# Time reversal of the propagator and microreversibility

## 1. Premises and conventions

I work in a Hilbert space of finite dimension. The inner product $\langle\phi|\psi\rangle$ is linear in $\psi$ and antilinear in $\phi$. The protocol runs over $0\le t\le\tau$, and $H(t)$ is Hermitian and piecewise continuous in $t$. The propagator $U(t,0)$ is continuous and obeys, between the jumps of $H$,

$$i\hbar\,\frac{d}{dt}U(t,0)=H(t)\,U(t,0),\qquad U(0,0)=1 .$$

Hermiticity makes it unitary. Indeed

$$\frac{d}{dt}\left(U^\dagger U\right)=-\frac{1}{i\hbar}U^\dagger H U+\frac{1}{i\hbar}U^\dagger H U=0 ,$$

so $U^\dagger U$ keeps its initial value 1, and in finite dimension this gives $UU^\dagger=1$ too.

The operator $\Theta$ is a fixed antiunitary map: it is invertible, and

$$\Theta(\alpha\psi)=\alpha^*\,\Theta\psi,\qquad \langle\Theta\phi|\Theta\psi\rangle=\langle\phi|\psi\rangle^* .$$

I put no condition on $\Theta^2$, so what follows covers both $\Theta^2=1$ and $\Theta^2=-1$.

The reversed protocol is defined by

$$H_R(t)=\Theta\,H(\tau-t)\,\Theta^{-1},\qquad 0\le t\le\tau ,$$

and $U_R(t,0)$ is its propagator. The transition probability from a normalised state $a$ to a normalised state $b$ is

$$P(a\to b)=|\langle b|U(\tau,0)|a\rangle|^2 ,$$

and $P_R$ is the same expression with $U_R$.

## 2. Conjugation by an antiunitary map

I need two rules. The first concerns numbers. For a complex $\alpha$ and a linear operator $A$,

$$\Theta\,(\alpha A)\,\Theta^{-1}=\alpha^*\,\Theta A\Theta^{-1}. \tag{1}$$

The operator $\Theta A\Theta^{-1}$ is linear, because the two complex conjugations cancel when it acts on a multiple of a vector.

The second rule concerns adjoints. I write two arbitrary vectors as $\phi=\Theta\alpha$ and $\psi=\Theta\beta$, where $\alpha$ and $\beta$ are now vectors. Then

$$\langle\phi|\Theta A\Theta^{-1}\psi\rangle=\langle\Theta\alpha|\Theta A\beta\rangle=\langle\alpha|A\beta\rangle^*=\langle A^\dagger\alpha|\beta\rangle^*=\langle\Theta A^\dagger\alpha|\Theta\beta\rangle=\langle\Theta A^\dagger\Theta^{-1}\phi|\psi\rangle .$$

Hence

$$\left(\Theta A\Theta^{-1}\right)^\dagger=\Theta A^\dagger\Theta^{-1}. \tag{2}$$

With $A=H(\tau-t)$ this shows that $H_R(t)$ is Hermitian. The reversed protocol therefore has a unitary propagator.

For calculations I choose an orthonormal basis and let $K$ conjugate the components of a vector in that basis. The map $\Theta K$ is linear and preserves inner products, so it is a unitary matrix $R$, and $\Theta=RK$. Since $KAK=A^*$,

$$\Theta A\Theta^{-1}=R\,A^*R^\dagger. \tag{3}$$

## 3. The reversed propagator

My candidate for $U_R(t,0)$ runs the original evolution backwards from $\tau$ to $\tau-t$ and conjugates it:

$$V(t)=\Theta\,U(\tau-t,0)\,U(\tau,0)^\dagger\,\Theta^{-1}.$$

**Initial value.** At $t=0$ unitarity gives $V(0)=\Theta\,U(\tau,0)U(\tau,0)^\dagger\,\Theta^{-1}=1$.

**Equation of motion.** The chain rule supplies a minus sign:

$$\frac{d}{dt}U(\tau-t,0)=-\frac{1}{i\hbar}H(\tau-t)\,U(\tau-t,0).$$

The real time derivative passes through $\Theta$. The factor $-1/(i\hbar)$ is imaginary, so by (1) it changes sign on its way out:

$$\frac{dV}{dt}=\Theta\left[-\frac{1}{i\hbar}H(\tau-t)\,U(\tau-t,0)U(\tau,0)^\dagger\right]\Theta^{-1}
=+\frac{1}{i\hbar}\,\Theta H(\tau-t)\,U(\tau-t,0)U(\tau,0)^\dagger\,\Theta^{-1}.$$

Inserting $\Theta^{-1}\Theta=1$ after $H(\tau-t)$ turns this into

$$i\hbar\,\frac{dV}{dt}=H_R(t)\,V(t).$$

The two minus signs, one from reversing the clock and one from conjugating $i$, have cancelled.

**Uniqueness.** Both $V$ and $U_R$ obey this equation and start from 1. Therefore

$$\frac{d}{dt}\left(U_R^\dagger V\right)=-\frac{1}{i\hbar}U_R^\dagger H_RV+\frac{1}{i\hbar}U_R^\dagger H_RV=0 .$$

The product $U_R^\dagger V$ is continuous across the jumps of $H_R$, so it stays equal to 1. Multiplication by $U_R$ from the left gives $V(t)=U_R(t,0)$.

At $t=\tau$ the factor $U(0,0)$ is 1, and I obtain

$$\boxed{\,U_R(\tau,0)=\Theta\,U(\tau,0)^\dagger\,\Theta^{-1}\,} \tag{4}$$

## 4. Microreversibility

I write $U$ for $U(\tau,0)$ and $U_R$ for $U_R(\tau,0)$. The amplitude for the reversed process starts in $\Theta b$ and ends in $\Theta a$. By (4),

$$\langle\Theta a|U_R\,\Theta b\rangle=\langle\Theta a|\Theta U^\dagger b\rangle=\langle a|U^\dagger b\rangle^*=\langle U^\dagger b|a\rangle=\langle b|U a\rangle .$$

The second equality is antiunitarity, the third is the symmetry of the inner product, and the last is the definition of the adjoint. The amplitudes themselves agree, and so do their squared moduli:

$$\boxed{\,P(a\to b)=P_R(\Theta b\to\Theta a)\,} \tag{5}$$

**Degenerate levels.** Let $A$ and $B$ be subspaces of dimensions $g_A$ and $g_B$ that $\Theta$ maps onto themselves. If the vectors $a$ form an orthonormal basis of $A$, the vectors $\Theta a$ form another one, and likewise for $B$. The sum of probabilities over both bases is

$$\sum_{a,b}|\langle b|U|a\rangle|^2=\mathrm{Tr}\left(\Pi_BU\Pi_AU^\dagger\right),$$

with $\Pi_A$ and $\Pi_B$ the projectors, and so it does not depend on the bases chosen. Summing (5), and writing $\bar P$ for the probability summed over final states and averaged over initial ones, I get

$$g_A\,\bar P(A\to B)=g_B\,\bar P_R(B\to A).$$

## 5. What happens to fields and rotations

Now I let the system carry an angular momentum $\mathbf J$ and an electric dipole $\mathbf d$. In a frame that rotates with angular velocity $\boldsymbol\Omega(t)$, I take

$$H(t)=H_0-\gamma\,\mathbf B(t)\cdot\mathbf J-\boldsymbol\Omega(t)\cdot\mathbf J-\mathbf d\cdot\mathbf E(t),$$

with real $\gamma$ and with field components referred to the axes of that frame. The premises on $\Theta$ are

$$\Theta H_0\Theta^{-1}=H_0,\qquad \Theta\mathbf d\,\Theta^{-1}=\mathbf d,\qquad \Theta\mathbf J\,\Theta^{-1}=-\mathbf J .$$

The last one is realised within a multiplet by $\Theta=e^{-i\pi J_y/\hbar}K$. In the standard basis $J_x$ and $J_z$ are real and $J_y$ is imaginary, so $K$ flips $J_y$. The rotation by $\pi$ about $y$ then flips $J_x$ and $J_z$ and leaves $J_y$ alone. All three components end up reversed.

Substitution into the definition of $H_R$ gives

$$H_R(t)=H_0+\gamma\,\mathbf B(\tau-t)\cdot\mathbf J+\boldsymbol\Omega(\tau-t)\cdot\mathbf J-\mathbf d\cdot\mathbf E(\tau-t).$$

This has the form of the original Hamiltonian with

$$\mathbf B_R(t)=-\mathbf B(\tau-t),\qquad \boldsymbol\Omega_R(t)=-\boldsymbol\Omega(\tau-t),\qquad \mathbf E_R(t)=\mathbf E(\tau-t). \tag{6}$$

The electric pulse is played backwards with its sign kept. The magnetic field and the rotation are played backwards and also change sign.

### A check that the sign change matters

I take a ring of three sites with hopping energy $g$ and a phase $\varphi$ per bond, proportional to the magnetic flux through the ring:

$$H=g\left[e^{i\varphi}\left(|2\rangle\langle1|+|3\rangle\langle2|+|1\rangle\langle3|\right)+\text{h.c.}\right].$$

Here $\Theta=K$ in the site basis. Conjugation sends $\varphi$ to $-\varphi$, and the site states are unchanged. With $x=gt/\hbar$, the expansion of the propagator to second order gives

$$\langle2|U|1\rangle=-ix\,e^{i\varphi}-\frac{x^2}{2}e^{-2i\varphi}+O(x^3).$$

The first term is the direct hop and the second is the path through site 3. Their interference yields

$$P(1\to2)=x^2-x^3\sin3\varphi+O(x^4).$$

For the opposite transition the phases are conjugated, so

$$P(2\to1)=x^2+x^3\sin3\varphi+O(x^4),$$

$$P(1\to2)-P(2\to1)=-2x^3\sin3\varphi+O(x^4).$$

At fixed flux with $\sin3\varphi\neq0$ the two probabilities differ at small nonzero $x$. If I reverse the flux for the second process, $\sin3\varphi$ changes sign there and the two expansions coincide, as (5) demands.

## 6. A symmetric pulse

Suppose the protocol is its own reverse, $H_R(t)=H(t)$ for $0\le t\le\tau$. Then $U_R=U$, and (5) becomes a statement about one and the same pulse:

$$P(a\to b)=P(\Theta b\to\Theta a).$$

For a vibrational ladder without magnetic field or rotation I choose $\Theta=K$ in the basis of levels $|v\rangle$, with real energies and real dipole elements. Each level is then its own time-reversed partner. A pulse with $E(\tau-t)=E(t)$ satisfies $H_R=H$, and (4) reads $U=(U^\dagger)^*=U^T$. Hence

$$P(v\to v')=P(v'\to v). \tag{7}$$

In a two-level system (7) holds without any symmetry of the pulse. The first column and the first row of a unitary matrix both have unit norm, so

$$|U_{00}|^2+|U_{10}|^2=1=|U_{00}|^2+|U_{01}|^2 ,$$

which forces $|U_{10}|=|U_{01}|$. With two levels, comparing $v\to v'$ with $v'\to v$ under one and the same pulse therefore does not test time reversal. I use four levels.

## 7. The driven ladder in a rotating frame

The model stands for the stretching vibration of CO as a process gas. Its premises are four levels $v=0,\dots,3$, no molecular rotation, and a field along the molecular axis. The energies, measured from the lowest level, and the nonzero dipole elements are

$$E_v=hc\left[\nu_0v-\chi v(v-1)\right],\qquad \langle v+1|d|v\rangle=\mu\sqrt{v+1},$$

where $\nu_0$ and $\chi$ are wavenumbers. The pulse has a real envelope $f$ and a carrier centred on the midpoint:

$$E(t)=\mathcal E f(t)\cos\omega s,\qquad s=t-\tau/2,\qquad \omega=2\pi c\,\nu_L .$$

Let $N=\sum_v v|v\rangle\langle v|$ and $S(t)=e^{i\omega Ns}$. The transformed state $S\psi$ evolves with

$$H'=SHS^\dagger+i\hbar\dot SS^\dagger=SHS^\dagger-\hbar\omega N .$$

Since $S|v+1\rangle\langle v|S^\dagger=e^{i\omega s}|v+1\rangle\langle v|$, the upward coupling acquires the factor

$$\cos(\omega s)\,e^{i\omega s}=\frac{1}{2}\left(1+e^{2i\omega s}\right).$$

As a premise of the model I keep the constant term, which is the average over a carrier period, and drop the oscillating one. What remains is

$$H'(t)=\sum_v\left(E_v-v\hbar\omega\right)|v\rangle\langle v|-\frac{\mu\mathcal E f(t)}{2}\sum_{v=0}^{2}\sqrt{v+1}\,\left(|v+1\rangle\langle v|+|v\rangle\langle v+1|\right). \tag{8}$$

This step respects time reversal. For a symmetric envelope, replacing $s$ by $-s$ and conjugating leaves the kept term and the dropped term unchanged separately. Because $S$ is diagonal, it multiplies the matrix elements of the propagator by phases, and the level-to-level probabilities are the same in both frames.

The matrix (8) is real, so its reverse is $H'_R(t)=H'(\tau-t)$, which amounts to $f_R(t)=f(\tau-t)$. From (5),

$$P_f(v\to v')=P_{f_R}(v'\to v), \tag{9}$$

and for a symmetric envelope this reduces to (7).

A constant carrier phase does not spoil this. If the carrier is $\cos(\omega s+\theta)$, the kept upward coupling carries $e^{-i\theta}$. The diagonal transformation $e^{i\theta N}$ removes that phase and leaves all level-to-level probabilities unchanged.

## 8. Numerical illustration

I assume $\nu_0=$ 2100 cm⁻¹, $\chi=$ 12 cm⁻¹ and $\mu=$ 0.1 debye. These are round parameters of the model, and the probabilities below belong to the model. The carrier is set to $\nu_L=$ 2098 cm⁻¹ and the field scale to $\mathcal E=$ 10⁹ V/m.

The envelope is constant in each of three slots of length $T=$ 0.5 ps, so $\tau=3T$. I compare three envelopes:

- symmetric: $f=$ 0.5, 1, 0.5;
- rising: $f=$ 0.25, 0.5, 1;
- falling, the reverse of the rising one: $f=$ 1, 0.5, 0.25.

In one slot the evolution operator is

$$u(f)=\exp\left[-i\left(D-f\,G\,X\right)\right],\qquad G=\frac{\mu\mathcal ET}{2\hbar},$$

where $D$ is diagonal with entries $D_v=(E_v-v\hbar\omega)T/\hbar$, and $X$ has the elements $\sqrt{v+1}$ next to the diagonal. The parameters give $G=$ 0.791, and the diagonal entries for $v=1,2,3$ are 0.188, −1.88 and −6.22.

The propagator is the product of three slot operators with the later slot on the left. For the symmetric envelope with slot values $f_1,f_2,f_1$ it is $u(f_1)u(f_2)u(f_1)$. Each factor is a symmetric matrix, and transposition reverses their order, so the product is symmetric too. For the rising envelope transposition produces the propagator of the falling one, which is (9) in matrix form.

| $v$ | symmetric, $0\to v$ | symmetric, $v\to0$ | rising, $0\to v$ | rising, $v\to0$ | falling, $v\to0$ |
|---|---|---|---|---|---|
| 1 | 0.644 | 0.644 | 0.482 | 0.777 | 0.482 |
| 2 | 0.198 | 0.198 | 0.332 | 0.0525 | 0.332 |
| 3 | 0.00820 | 0.00820 | 0.0166 | 0.00102 | 0.0166 |

For the symmetric pulse, excitation from $v=0$ to $v=2$ and the return from $v=2$ to $v=0$ have the same probability, 0.198. For the rising pulse the two probabilities are 0.332 and 0.0525, and they differ. Playing that pulse backwards for the return gives 0.332, which restores the equality that microreversibility requires.

The first slot value of the envelope is now varied, with the second and third slots held at $f=$ 0.5 and 1, the field scale at $\mathcal E=$ 10⁹ V/m, the slot length at $T=$ 0.5 ps and the carrier at $\nu_L=$ 2098 cm⁻¹. The plot shows the probabilities of $0\to2$ and $2\to0$ under one and the same pulse. They are well separated for the rising envelope, at a first value of 0.25, and meet at 1, where the envelope is symmetric.

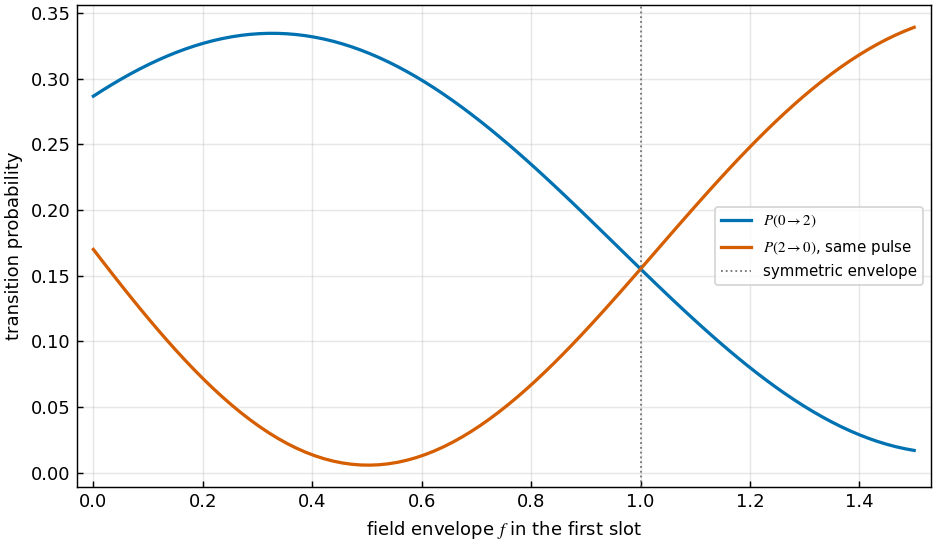

